When a nucleus emits an electron in beta decay, photons slightly change how many electrons come out at each energy $E$. How strongly they do so depends on the electron's mass $m$. To see how, the calculation below is done twice, to first order in the photon coupling: once for the real electron and once for an imaginary one a hundred times lighter. The highest possible electron energy is $E_0=20$ MeV. How many more decays do the photons shift from the upper half of the energy range to the lower half when the electron is lighter?

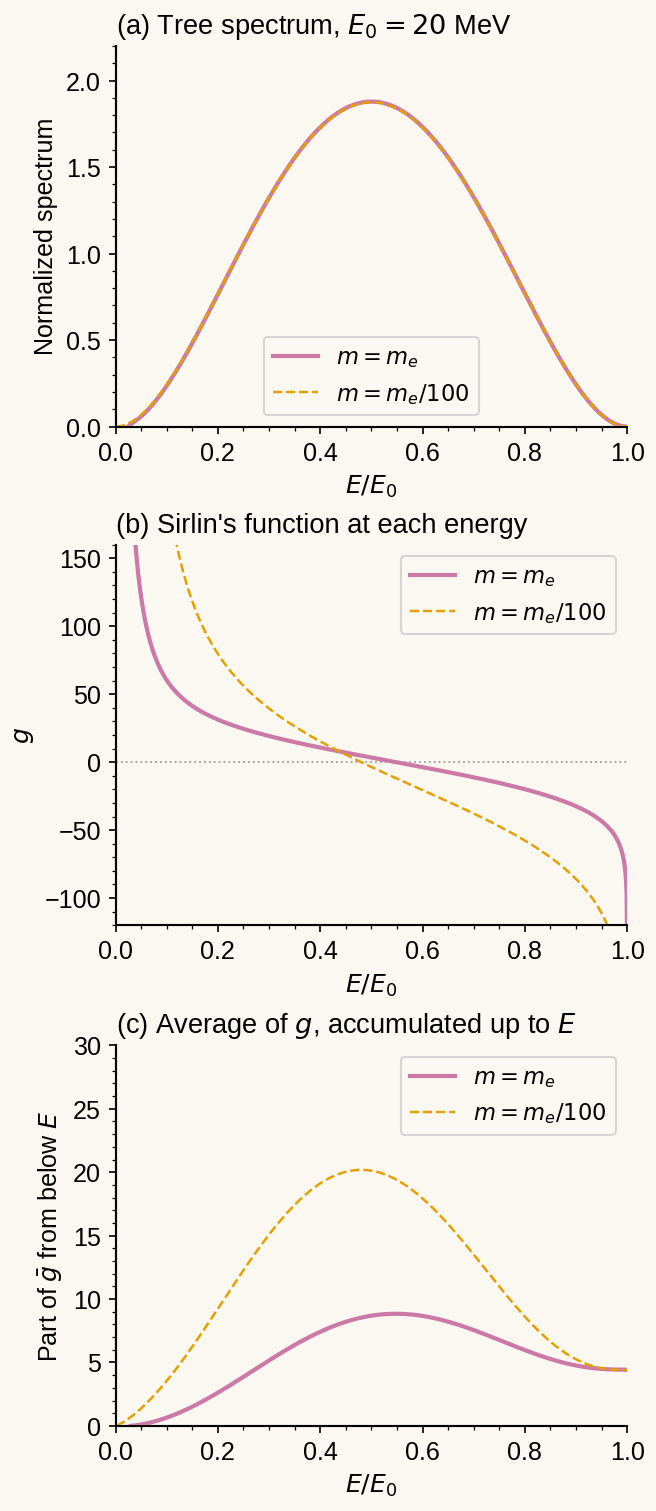

The correction at each energy is $g$, panel (b), times $\alpha/2\pi=0.00116$, where $\alpha\approx1/137$ measures the strength of the photon coupling. Panel (c) adds up $g$ from the left, weighting each energy by the share of electrons there, panel (a). Each spectrum in (a) is scaled to area 1, so every correction is a fraction of that electron's own total without photons. The height of (c) at $E/E_0=0.5$ therefore gives the correction collected in the lower half.

**Reading.** At 0.5 in panel (c), the dashed curve stands at $20.1\pm0.3$ and the solid one at $8.7\pm0.3$. The difference is $11.4$, uncertain by at most $0.6$.

**Lower half.** The lighter electron gains there

$$0.00116\times(11.4\pm0.6)=0.0132\pm0.0007,$$

or about 1.3% of all decays.

**Upper half.** Now follow both curves from the middle to the right edge and compare where they end. Any gap between them is below about 0.2, so the photon corrections to the two totals differ by less than

$$0.00116\times0.2\approx0.0002,$$

or 0.02% of all decays. So the upper half has lost what the lower half gained, to within the reading. The height at which the curves meet, times 0.00116, is the fractional correction to the total rate, and it serves for both electrons.

The physics is a transfer. A lighter electron radiates more readily along its direction of flight. The photon takes energy from the electron, which is then counted further left, but the decay still happens and is still counted.

In the formula for $g$, this transfer appears as a term containing $\ln(2E_0/m)$. Its coefficient is positive at low energies and negative at high ones, and its average over the spectrum is zero when $m$ is much smaller than $E_0$. Panel (c) shows that zero as two curves that separate and come back together. Because the dependence is logarithmic, each factor of ten in mass moves about half of our 1.3%, roughly 0.7% of the decays.

These numbers isolate the effect of mass on $g$. A prediction for a real decay at 20 MeV would also need the recoil of the nucleus, which is left out here, as are the electric attraction between nucleus and electron and a constant that is the same at every energy.